# Racah's lemma and the parentage of d⁵ in Mn²⁺

**Problem.** The 3d shell of a Mn²⁺ dopant in a semiconductor is modelled as a pure d⁵ configuration without ligand admixture. Show in two ways that its coefficients of fractional parentage (cfp) factorise as

$$(d^4v'S'L'|\}d^5vSL)=(v'S'+d|vS)\,(W'L'+d|WL),\qquad(1)$$

and that the second factor obeys

$$(W'L'+d|WL)^2D(W')(2L+1)=(WL+d|W'L')^2D(W)(2L'+1).\qquad(2)$$

Then find the parentage of the quartets ⁴D and ⁴G.

## Conventions and common premises

Seniority is $v$. The irreducible representations (irreps) of SO(5) are $W=(w_1w_2)$, with dimension

$$D(W)=\tfrac16(w_1-w_2+1)(w_1+w_2+2)(2w_1+3)(2w_2+1).$$

The five d orbitals form $V=(10)$. In a shell $d^N$ each pair $(v,S)$ occurs once and fixes $W$:

| Shell | $(v,S)\,W$ |
|---|---|
| d⁴ | $(4,2)(10)$; $(4,1)(21)$; $(2,1)(11)$; $(4,0)(22)$; $(2,0)(20)$; $(0,0)(00)$ |
| d⁵ | $(5,\frac52)(00)$; $(5,\frac32)(20)$; $(3,\frac32)(11)$; $(5,\frac12)(22)$; $(3,\frac12)(21)$; $(1,\frac12)(10)$ |

The SO(3) contents are (00): S; (10): D; (11): P, F; (20): D, G; (21): P, D, F, G, H; (22): S, D, F, G, I; (30): S, F, G, I. No $L$ repeats within one of these $W$, so no further label is needed.

The cfp is the overlap of the antisymmetric state $\Psi$ of $N$ electrons with a parent $\Psi'$ of electrons $1,\dots,N-1$, coupled to electron $N$ in the order (parent, electron). SO(3) coupling coefficients are written $(L'M'\,2m|LM)$. Bases are built from the orbitals $m=2,\dots,-2$ with real coefficients, so coupling coefficients are real.

**Multiplicity one.** Let $\Phi$ in $W'\otimes V$ have weight $W$ and be annihilated by every raising operator $E$. Collect the terms whose first factor has the greatest height as $\sum_i w_i\otimes v_i$, with independent $v_i$. The part of $E\Phi=0$ with a still higher first factor is $\sum_i(Ew_i)\otimes v_i=0$. Hence $Ew_i=0$, and each $w_i$ is a multiple of the highest vector of $W'$. So $\Phi$ is fixed by its component on that vector times a vector of $V$ with weight $W-W'$. The weights of $V$ are $\pm e_1,\pm e_2,0$, each simple. Therefore $W'\otimes V$ contains each $W$ at most once.

## Derivation 1: finite transformations and Schur's lemma

**Step 1. The lemma.** The space $W'\otimes V$ has two orthonormal bases. One is coupled in the subgroup,

$$|W'L',d;LM\rangle=\sum_{M'm}(L'M'\,2m|LM)\,|W'L'M'\rangle|m\rangle,$$

and the other in the full group, $|(W'd)WLM\rangle$. Let $A$ be the matrix of overlaps between the states $L$ of the first basis and the states $\tilde L$ of the second, for fixed $W',L',W$. A rotation $R$ acts on the two sets by $\mathcal D^{L}(R)$ and $\mathcal D^{\tilde L}(R)$. Invariance of the scalar product gives

$$\mathcal D^{L}(R)\,A=A\,\mathcal D^{\tilde L}(R)\quad\text{for all }R.$$

By Schur's lemma $A$ vanishes for $\tilde L\ne L$ and is a multiple of the unit matrix for $\tilde L=L$. Call the multiple $(W'L'+d|WL)$, the isoscalar factor. Expanding the coupled state yields Racah's lemma:

$$C(W'L'M',m|WLM)=(W'L'+d|WL)\,(L'M'\,2m|LM).\qquad(3)$$

At fixed $W'$, $L$ and $M$ the isoscalar factors are the components of orthonormal coupled states in an orthonormal basis labelled by $L'$. With rows $L'$, the columns for the $W$ listed above are therefore orthonormal, and they form an orthogonal matrix if the product contains only such $W$:

$$\sum_{L'}(W'L'+d|WL)(W'L'+d|\tilde WL)=\delta_{W\tilde W}.\qquad(4)$$

**Step 2. The cfp.** Expand $\Psi$ of the block $(v,S,W)$ in products of d⁴ states and an orbital of electron 5. Let $\Pi$ project on the parents of one block $(v',S',W')$. Transformations of SU(2)×SO(5) act alike on all electrons and commute with $\Pi$. The product $(S',W')\otimes(\frac12,V)$ contains $(S,W)$ at most once, so Schur's lemma gives

$$\Pi\,\Psi_{SM_S,WLM}=(v'S'+d|vS)\;|(S'\tfrac12)SM_S\rangle\,|(W'd)WLM\rangle,$$

with a number that does not depend on $M_S$, $L$ or $M$. The overlap of the right-hand side with the state coupled through $L'$ is, by Step 1, the product (1). The norm of $\Psi$ and (4) give

$$\sum_{v'S'}(v'S'+d|vS)^2=1.\qquad(5)$$

**Step 3. Reciprocity.** The irreps of SO(5) used here can be written with real orthogonal matrices. Take such bases $\xi'$ of $W'$, $q$ of $V$ and $\xi$ of $W$, each adapted to $L$. Since the inverse of an orthogonal matrix is its transpose, the array $C(\xi'q|\xi)$ is an invariant tensor of $W'\otimes V\otimes W$. So is $C(\xi q|\xi')$, which couples $W$ with $V$ to $W'$. The number of independent invariants equals the multiplicity of $W$ in $W'\otimes V$, which is one. Hence

$$C(\xi'q|\xi)=k\,C(\xi q|\xi').$$

The squared moduli summed over all indices are $D(W)$ on the left and $|k|^2D(W')$ on the right, because coupled states are normalised. Thus $|k|^2=D(W)/D(W')$. Now sum the squared moduli over the states of one $L'$ and one $L$ only. This sum is unchanged by a unitary change of basis within each $L$, so (3) may be inserted:

$$(2L+1)(W'L'+d|WL)^2=\frac{D(W)}{D(W')}(2L'+1)(WL+d|W'L')^2 .$$

Multiplication by $D(W')$ gives (2).

**Two subgroups: the f shell.** For SO(7)⊃G₂⊃SO(3), with irreps $W$, $U$ and $L$, Step 1 is applied twice. The seven weights of an f electron are simple in each of the three groups, so the products are again free of multiplicity. With each $U$ occurring once in $W$ and $\tau$ counting repeated $L$ in $U$, the result is

$$\text{cfp}=(v'S'+f|vS)(W'U'+f|WU)(U'\tau'L'+f|U\tau L).$$

The irreps of G₂ are real as well, and Step 3 gives $(U'\tau'L'+f|U\tau L)^2D(U')(2L+1)=(U\tau L+f|U'\tau'L')^2D(U)(2L'+1)$.

## Derivation 2: commutators and adjoints

**Step 1. Operators.** Let $d^\dagger_{m\sigma}$ add an electron as the last one, so that

$$\langle\Psi|d^\dagger_{m\sigma}|\Psi'\rangle=\sqrt N\,\langle\Psi|\Psi'(1,\dots,N-1)\,\varphi_{m\sigma}(N)\rangle.\qquad(6)$$

The generators of SO(5) are $X=\sum x_{mn}d^\dagger_{m\sigma}d_{n\sigma}$, where $x$ preserves the form $B_{mn}=(-1)^m\delta_{m,-n}$, that is $x^{T}B+Bx=0$. The anticommutators give

$$[X,d^\dagger_{n\sigma}]=\sum_m d^\dagger_{m\sigma}x_{mn},\qquad [X,d_{n\sigma}]=-\sum_m x_{nm}d_{m\sigma}.$$

Define $\tilde d_{n\sigma}=(-1)^nd_{-n,\sigma}$. Then

$$[X,\tilde d_{n\sigma}]=-\sum_m(-1)^{n+m}x_{-n,-m}\tilde d_{m\sigma}=\sum_m\tilde d_{m\sigma}x_{mn},$$

where the last step is the condition $x^TB+Bx=0$ written in components. So $d^\dagger$ and $\tilde d$ obey the same commutators.

**Step 2. SO(5) dependence.** Fix the spin projections and put $T(\xi'q|\xi)=\langle W\xi|d^\dagger_{q\sigma}|W'\xi'\rangle$. The matrix element of the commutator reads

$$\sum_\eta X^{W}_{\xi\eta}T(\xi'q|\eta)=\sum_{\eta'}T(\eta'q|\xi)X^{W'}_{\eta'\xi'}+\sum_p x_{pq}T(\xi'p|\xi).\qquad(7)$$

The coupling coefficients $C(\xi'q|\xi)$ satisfy the same equations, since $X$ acts on a product as a sum. For the highest state of $W$, equation (7) says that the vector with components $T$ is annihilated by all raising operators. By the multiplicity argument it is unique up to a factor, and lowering operators then fix the other states. Hence $T=\kappa\,C$, with $\kappa$ independent of $\xi$, $q$ and $\xi'$.

**Step 3. SO(3) dependence.** Equations (7) include those of $L_\pm$. At fixed $L'$ and $L$, with $F(M',m,M)=C(W'L'M',m|WLM)$, the equation for $L_-$ at $M=L$ is

$$0=\sqrt{6-m(m-1)}\,F(M',m-1,L)+\sqrt{L'(L'+1)-M'(M'-1)}\,F(M'-1,m,L).$$

This two-term recursion fixes all $F(M',m,L)$ up to one factor. The equation for $L_+$,

$$\sqrt{L(L+1)-M(M-1)}\,F(M',m,M-1)=\sqrt{6-m(m+1)}\,F(M',m+1,M)+\sqrt{L'(L'+1)-M'(M'+1)}\,F(M'+1,m,M),$$

then determines every lower $M$. The coefficients $(L'M'\,2m|LM)$ solve the same recursions. Hence $F$ is proportional to them, which is (3), and the proportionality factor is $(W'L'+d|WL)$. Normalisation of the coupled states gives $\sum_{L'}(W'L'+d|WL)^2=1$.

The spin ladder operators give in the same way $\kappa=\sqrt N\,(v'S'+d|vS)\,(S'M_S'\,\tfrac12\sigma|SM_S)$. Division by $\sqrt N$ as in (6), and removal of the two SU(2) and SO(3) coupling coefficients, leaves the cfp (1).

**Step 4. Reciprocity.** Because $\tilde d$ obeys the commutators of $d^\dagger$, Steps 2 and 3 also give

$$\langle W'L'M'|\tilde d_{m\sigma}|WLM\rangle=\tilde\kappa\,(WL+d|W'L')(LM\,2m|L'M').$$

The same number is $(-1)^m\langle WLM|d^\dagger_{-m,\sigma}|W'L'M'\rangle^*$. Equate the squared moduli and sum over $M$, $M'$ and $m$:

$$|\tilde\kappa|^2(2L'+1)(WL+d|W'L')^2=|\kappa|^2(2L+1)(W'L'+d|WL)^2.$$

Summing over $L$ and $L'$ with the normalisation of Step 3 gives $|\tilde\kappa|^2D(W')=|\kappa|^2D(W)$. For $\kappa\neq0$, elimination of the two constants gives (2).

## Application: ⁴D and ⁴G of d⁵

Both terms have $v=5$, $S=\frac32$ and $W=(20)$. The product $(20)\otimes(10)$ decomposes into $(10)+(21)+(30)$. Of the d⁴ blocks with $S'=1$ or 2, the quintet $(10)$ and the triplets $(21)$ can therefore be parents.

**Spin factor.** A quartet state with $M_S=\frac32$ has one spin-down electron, so electron 5 is down with probability $1/5$. The parent then has $M_S'=2$ and $S'=2$. This gives

$$\tfrac15=(4,2+d|5,\tfrac32)^2\,(2\,2\;\tfrac12\,{-\tfrac12}|\tfrac32\,\tfrac32)^2=\tfrac45\,(4,2+d|5,\tfrac32)^2 .$$

The quintet weight is $\frac14$, and by (5) the triplet weight is $\frac34$.

**Orbital factor.** For the quintet parent $L'=2$ is the single row, so $((10)2+d|(20)L)^2=1$. For the triplets put $y_{LL'}=((20)L+d|(21)L')^2$. Then (2) gives

$$((21)L'+d|(20)L)^2=y_{LL'}\,\frac{D(20)(2L'+1)}{D(21)(2L+1)},\qquad(8)$$

with $D(20)$ = 14 and $D(21)$ = 35. The $y_{LL'}$ follow from the orthogonal matrices of $(20)\otimes(10)$:

- $L'=1$ arises from $L=2$ alone and $L'=5$ from $L=4$ alone, so $y_{21}=y_{45}=1$.
- For $L'=2$ the columns are $(10)$ and $(21)$. By (2) the first has squares $(2L+1)/D(20)$. In a 2×2 orthogonal matrix the other column has them exchanged, so $y_{22}=9/D(20)$ and $y_{42}=5/D(20)$.
- For $L'=3$ and 4 the columns are $(21)$ and $(30)$. Realise $(20)$ as a symmetric pair of d vectors and add a third. The sum of the three transpositions is 3 on totally symmetric states, which include $(30)$, and 0 on states of mixed symmetry, which include $(21)$. With $P_{12}=1$ and equal mean values of $P_{13}$ and $P_{23}$, the mean of $P_{23}$ is 1 on $(30)$ and $-\frac12$ on $(21)$. Recoupling gives its mean for given $L$, so

$$1-\tfrac32y_{LL'}=(2L+1)\begin{Bmatrix}2&2&L\\2&L'&L\end{Bmatrix}.$$

This yields $y_{23}$ = 0.2857 and $y_{24}$ = 0.4762, with $y_{4L'}=1-y_{2L'}$.

The squared cfp are the products of the spin weight with (8), or with 1 for the quintet:

| Parent in d⁴ ($v'=4$) | ⁴D | ⁴G |
|---|---|---|
| ⁵D | 0.2500 | 0.2500 |
| ³P | 0.1800 | 0 |
| ³D | 0.1929 | 0.0595 |
| ³F | 0.1200 | 0.1667 |
| ³G | 0.2571 | 0.1571 |
| ³H | 0 | 0.3667 |

The unrounded entries of each column sum to 1.

The squared cfp of the allowed triplet parents are compared here with the upper limits that (8) sets for $y_{LL'}=1$, at the fixed spin weight $\frac34$; the lines have meaning only at integer $L'$. The limit is reached by ³P in ⁴D and by ³H in ⁴G, the parents that arise from one $L$ alone. All other points lie below their line, and the ratio of point to line is $y_{LL'}$.

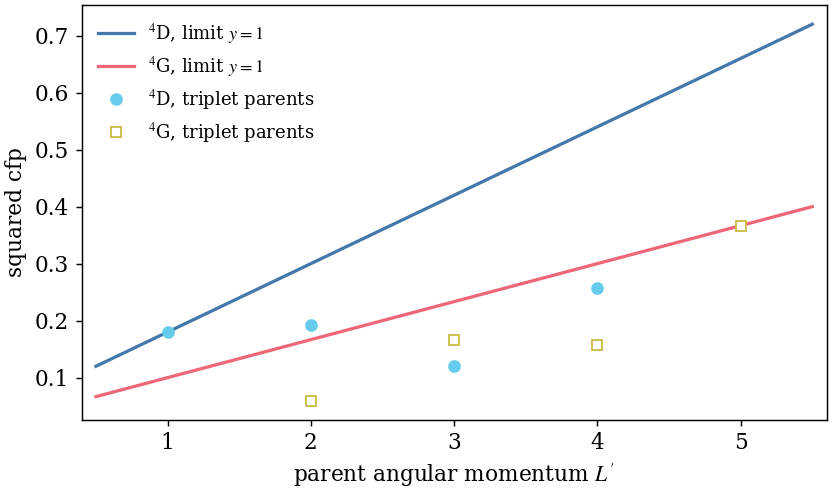

**Check.** Removing electron 5 leaves $\mathbf L'=\mathbf L-\mathbf l_5$. By antisymmetry $\langle\mathbf L\cdot\mathbf l_5\rangle=L(L+1)/5$, so the mean of $L'(L'+1)$ over parents must be $\frac35L(L+1)+6$. The table gives 9.6 for ⁴D and 18.0 for ⁴G, equal to the required values.

## What each route assumes

Both routes assume a pure d shell, the stated classification of its states and the simple weights of $V$.

**Derivation 1** uses finite transformations of compact groups, unitary irreps and Schur's lemma. Its proof of (2) needs real irreps. It holds for every pair of the listed $W,W'$ coupled by $V$, whether or not a d shell connects them.

**Derivation 2** uses the Lie algebra, ladder operators and the anticommutators of electrons. Its proof of (2) needs the invariant form $B$ and the adjoint relation between $d^\dagger$ and $d$. It covers pairs $W,W'$ joined by a nonzero matrix element of $d^\dagger$. The pairs $(10),(20)$ and $(21),(20)$ used above meet this condition, since their spin weights are $\frac14$ and $\frac34$.